# With the HF amount frozen, does a larger driving force mean more tungsten?

I am modelling a parcel of WF₆, H₂ and argon over solid tungsten at 700 K and 1 kPa. Per mole of WF₆ I feed 10 mol of H₂ and 10 mol of Ar, and my species list includes WF₄. HF is allowed to form only at the surface. I therefore hold its amount at what the surface has made so far, 0.6 mol per mole of WF₆ fed, and minimise $G$ over everything else.

Suppose I raise the pressure, the argon, the hydrogen or the HF by 10 %, one at a time. What happens to the driving force for deposition and to the amount of tungsten deposited? I would expect the two to move together. Do they?

---

## Answer

They move in opposite directions for each of your four changes. The driving force is set by the Lagrange multiplier of the HF constraint, while the deposit is set by the HF amount and by the reaction that the constraint leaves free.

### Premises

The parcel is closed, with uniform $T$ and $P$. The gas is an ideal mixture of WF₆, WF₄, H₂, HF and Ar. Tungsten is a pure solid, present in excess, with a chemical potential taken as independent of pressure. HF formation at the surface is taken to be so slow that the HF amount stays fixed while the rest equilibrates. Amounts are counted per mole of WF₆ fed.

Two reactions span the changes that conserve the elements, deposition (D) and etching (E):

$$\mathrm{D:}\quad \mathrm{WF_6+3\,H_2\to W(s)+6\,HF}$$

$$\mathrm{E:}\quad \mathrm{2\,WF_6+W(s)\to 3\,WF_4}$$

I assume standard Gibbs energies of reaction $\Delta G_D^\circ=$ −150 kJ/mol and $\Delta G_E^\circ=$ 100 kJ/mol at your temperature, with standard pressure $P^\circ=$ 100 kPa. These are round model parameters, so the numbers below belong to the model.

### What the constraint does

Let $a_{ij}$ count the atoms of element $i$ in species $j$. Minimise $G$ at fixed $T$ and $P$ under the linearly independent conditions

$$\sum_j a_{ij}n_j=b_i,\qquad \sum_j c_{kj}n_j=C_k .$$

Attach multipliers $\lambda_i$ (the element potentials) and $\gamma_k$. Stationarity of $G-\sum_{ij}\lambda_i a_{ij}n_j-\sum_{kj}\gamma_k c_{kj}n_j$ gives, for every species present,

$$\mu_j=\sum_i a_{ij}\lambda_i+\sum_k c_{kj}\gamma_k .\tag{1}$$

A reaction with coefficients $\nu_j$, positive for products, has affinity $A=-\sum_j\nu_j\mu_j$, so $A>0$ means that running it forward lowers $G$. Since $\sum_j a_{ij}\nu_j=0$, the element potentials drop out:

$$A=-\sum_k\gamma_k\sum_j c_{kj}\nu_j .\tag{2}$$

This vanishes if the reaction respects every constraint, or if the multipliers make the sum over $k$ zero.

You have one constraint, $n_{\rm HF}=C$. Reaction E makes no HF and reaction D makes six, so

$$A_E=0,\qquad A_D=-6\gamma .$$

At fixed element totals, (1) gives $dG=\gamma\,dC$. Thus $\gamma$ is the slope of the constrained minimum of $G$ with respect to the HF amount. The blocked gas reaction $\mathrm{WF_6+H_2\to WF_4+2\,HF}$ has affinity $-2\gamma$, so it responds to each change one third as strongly as D.

### The starting state

Let $x$ and $y$ be the extents of D and E, and $h$ and $z$ the feeds of H₂ and Ar. Writing $n_6$ and $n_4$ for WF₆ and WF₄,

$$n_6=1-x-2y,\quad n_4=3y,\quad n_{\rm H_2}=h-3x,\quad n_{\rm HF}=6x .$$

The total gas amount is $N=1+h+z+2x+y$, and the net deposit is $w=x-y$. The constraint fixes $x=C/6$, and I take $0<x<1$ and $h>3x$.

With $p=P/P^\circ$, the Gibbs energy in units of $RT$ is, apart from terms independent of $x$ and $y$,

$$g=\frac{x\,\Delta G_D^\circ+y\,\Delta G_E^\circ}{RT}+\sum_{\rm gas}n_j\ln\frac{n_jp}{N}.$$

Denoting partial derivatives by subscripts,

$$g_y=\frac{\Delta G_E^\circ}{RT}+\ln\frac{n_4^3\,p}{n_6^2\,N}=0,\tag{3}$$

$$g_x=\frac{\Delta G_D^\circ}{RT}+\ln\frac{n_{\rm HF}^6\,p^2}{n_6\,n_{\rm H_2}^3N^2}=-\frac{A_D}{RT}.\tag{4}$$

For $x=$ 0.100, equation (3) gives $y=$ 0.0128 and $w=$ 0.0872. Equation (4) then gives $A_D=$ 296 kJ/mol, or $\gamma=$ −49.3 kJ/mol.

### Prediction by reasoning

Each change multiplies one quantity by $f=$ 1.10. Counting powers in (3) and (4) suggests the signs and sizes.

**Pressure.** D creates two moles of gas net, so compression changes $A_D$ by about $-2RT\ln f=$ −1.11 kJ/mol. E creates one mole of gas net, so compression drives it backward and returns tungsten to the solid. At fixed $n_6$ and $N$, (3) gives $y\propto P^{-1/3}$, so the deposit gains about $(y/3)\ln f=$ 0.405 mmol per mole of WF₆ fed.

**Argon.** Pressure and argon enter both equations through $p/N$, so dilution acts as expansion. The affinity rises and the deposit falls. The size is about the pressure effect times the argon fraction of the feed, giving 0.528 kJ/mol in $A_D$.

**Hydrogen.** With HF frozen, the hydrogen balance freezes H₂ as well. Added H₂ enters (3) through $N$ alone, so it lowers the deposit just as the same amount of argon does. In (4) it is also a reactant, which adds about $3RT\ln f=$ 1.66 kJ/mol to the dilution effect.

**HF.** The sixth power in (4) changes $A_D$ by about $-6RT\ln f=$ −3.33 kJ/mol. More HF means that D has advanced and laid down tungsten. The loss of WF₆ also pulls E backward, so $w$ should gain more than $x$ does.

### Calculation

The affinity estimates ignore the readjustment of $y$. To include it, take the second derivatives

$$g_{xx}=\frac1{n_6}+\frac9{n_{\rm H_2}}+\frac{36}{n_{\rm HF}}-\frac4N,$$

$$g_{xy}=\frac2{n_6}-\frac2N,\qquad g_{yy}=\frac4{n_6}+\frac9{n_4}-\frac1N .$$

Because $n_6<N$, both $g_{xy}$ and $g_{yy}$ are positive. As $y$ goes from $0$ to $(1-x)/2$, $g_y$ therefore rises monotonically from $-\infty$ to $+\infty$, and (3) has a single root, which is the minimum.

Let $\theta$ be the changed parameter. Keeping $g_y=0$ requires $dy/d\theta=-g_{y\theta}/g_{yy}$, and (4) then gives

$$\frac1{RT}\frac{dA_D}{d\theta}=-g_{x\theta}+r\,g_{y\theta},\qquad r=\frac{g_{xy}}{g_{yy}} .$$

| $\theta$ | $g_{x\theta}$ | $g_{y\theta}$ | $(RT)^{-1}dA_D/d\theta$ | $dw/d\theta$ |
|---|---|---|---|---|
| $\ln P$ | $2$ | $1$ | $-(2-r)$ | $1/g_{yy}$ |
| $z$ | $-2/N$ | $-1/N$ | $(2-r)/N$ | $-1/(Ng_{yy})$ |
| $h$ | $-3/n_{\rm H_2}-2/N$ | $-1/N$ | $3/n_{\rm H_2}+(2-r)/N$ | $-1/(Ng_{yy})$ |
| $x$ | $g_{xx}$ | $g_{xy}$ | $-(g_{xx}-r\,g_{xy})$ | $1+r$ |

Since $g_{yy}-2g_{xy}=9/n_4+3/N>0$, we have $0<r<1/2$, which fixes the signs in the first three rows. For the last row,

$$g_{xx}-r\,g_{xy}>g_{xx}-\tfrac12g_{xy}=\frac9{n_{\rm H_2}}+\frac{36}{n_{\rm HF}}-\frac3N>0 .$$

The last two columns thus have opposite signs in every row. These inequalities do not involve the assumed Gibbs energies, and they hold for finite changes within the stated premises.

At the starting state $N=$ 21.2, $g_{yy}=$ 240 and $r=$ 0.00915. The "slope" entries below are the derivative with respect to the logarithm of the changed quantity, multiplied by $\ln f$. The "full" entries come from solving (3) again and evaluating (4). Affinities are in kJ/mol and deposits in mmol per mole of WF₆ fed.

| Raised by 10 % | $\Delta A_D$, slope | $\Delta A_D$, full | $\Delta w$, slope | $\Delta w$, full |
|---|---|---|---|---|
| Pressure | −1.10 | −1.10 | 0.398 | 0.391 |
| Argon | 0.521 | 0.534 | −0.187 | −0.194 |
| Hydrogen | 2.24 | 2.25 | −0.187 | −0.194 |
| HF | −3.43 | −3.44 | 9.62 | 10.1 |

The largest relative difference between slope and full values is 4.7 %. Of the four changes, the one in HF has the largest effect on both quantities.

Every curve slopes downward when the full $\Delta A_D$ is plotted against $\Delta w$, with one quantity varied about your starting state at 700 K and the other three held fixed: more tungsten comes with less driving force. Pressure and argon share one curve because both act through $p/N$. The hydrogen curve is the steepest, since H₂ is also a reactant in D, while the HF curve is the flattest, giving the most tungsten for a given loss of driving force.

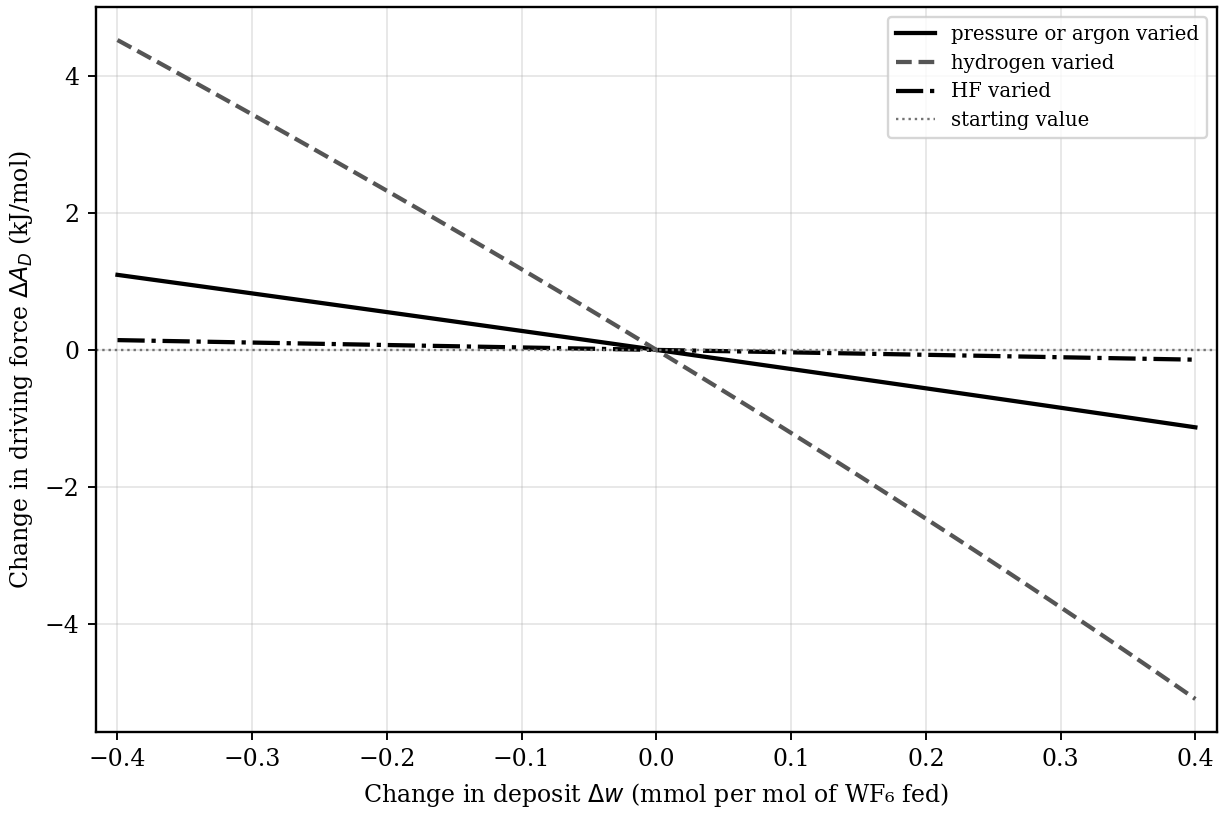

### When hydrogen does add tungsten

The hydrogen row compares parcels with equal HF. If extra hydrogen also leads the surface to make more HF, the last two rows of the derivative table combine to

$$dw=(1+r)\,dx-\frac{dh}{Ng_{yy}} .$$

The deposit then grows with $h$ when

$$\frac{d\ln x}{d\ln h}>\frac{h}{(1+r)\,x\,N g_{yy}},$$

and the right side is 0.0195 at your starting state. The left side is an input to the minimisation, to be supplied by your surface rate law. Freezing HF sets it to zero, and the added hydrogen then raises the driving force while lowering the deposit.